# Choosing a potential for a flat transverse band

An electron in a graphene-like sheet, modelled as one strictly linear Dirac cone, feels a potential $V_0\cos Gx$ of period 10.6 nm. Diagonalization gives the branch drawn here for $k_x=0$; a mirror branch lies at $-E$. The purpose is to keep the energy within ±10 meV over a long, unbroken range of $k_y$ starting at zero, using gates that can supply $V_0$ up to 0.5 eV.

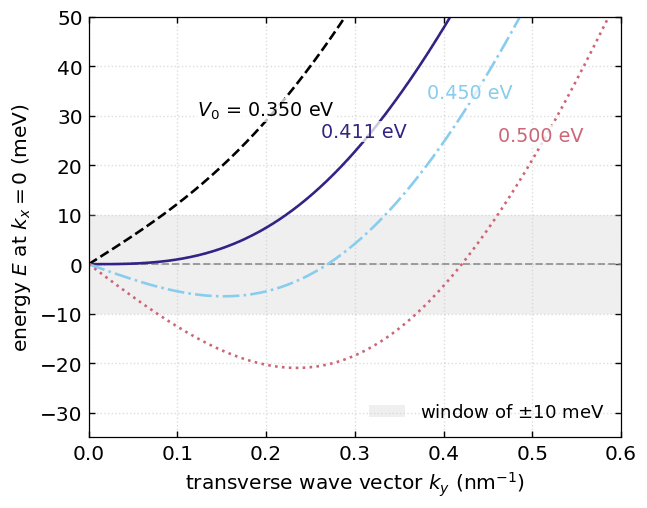

**1. Which setting makes transverse motion slowest right at $k_y=0$?**

Transverse velocity is the slope, so choose the curve that leaves the origin horizontally. There the linear term has vanished and the energy grows as $k_y^3$. This flatness is one-directional: along $x$, the cone at the origin keeps its full speed at any $V_0$.

**2. Does that setting also give the longest unbroken range inside the grey band?**

No. The solid curve leaves through the top near 0.22 nm⁻¹. Follow the dash-dotted curve to its own exit: it gets about half as far again. Its negative initial slope lets it use the lower half of the window before the cubic rise takes over. The dotted curve overdoes this and drops through the floor before 0.1 nm⁻¹.

**3. Which $V_0$ up to 0.5 eV, drawn or not, gives the longest range?**

The one whose minimum just touches −10 meV. Let $\delta=V_0-0.411$ eV. For small $\delta>0$ the initial slope is proportional to $-\delta$, so

$$E\approx-\alpha\,\delta\,k_y+\beta k_y^3,\qquad \alpha,\beta>0.$$

The minimum lies at $k_y\propto\delta^{1/2}$, and its depth scales as $\delta^{3/2}$. The dash-dotted minimum, about −6.5 meV at $\delta=39$ meV, gives

$$\delta\approx39\left(\frac{10}{6.5}\right)^{2/3}\approx52\ \text{meV}.$$

Starting from the dotted minimum, about −21 meV at $\delta=89$ meV, gives 54 meV. The two estimates agree on $V_0\approx0.46$ eV. In real graphene, trigonal warping would shift the curves, so the last digits belong to the model.

**4. Your $V_0$ is only reproducible to ±10 meV. Where should you aim?**

Below the optimum, because the two errors have very different costs.

- **Too low:** the upper exit moves in gradually. Between the solid and dash-dotted curves it shifts by roughly 0.11 nm⁻¹ for 39 meV, so a 10 meV error costs about 0.03 nm⁻¹.
- **Too high:** the minimum breaks through the floor, and the unbroken range ends there instead of at the upper exit. That minimum lies between the two drawn ones, below 0.2 nm⁻¹, so about half the range is lost at once.

Aim for 0.45 eV. The highest value you might then get, 0.46 eV, still keeps the minimum inside the window.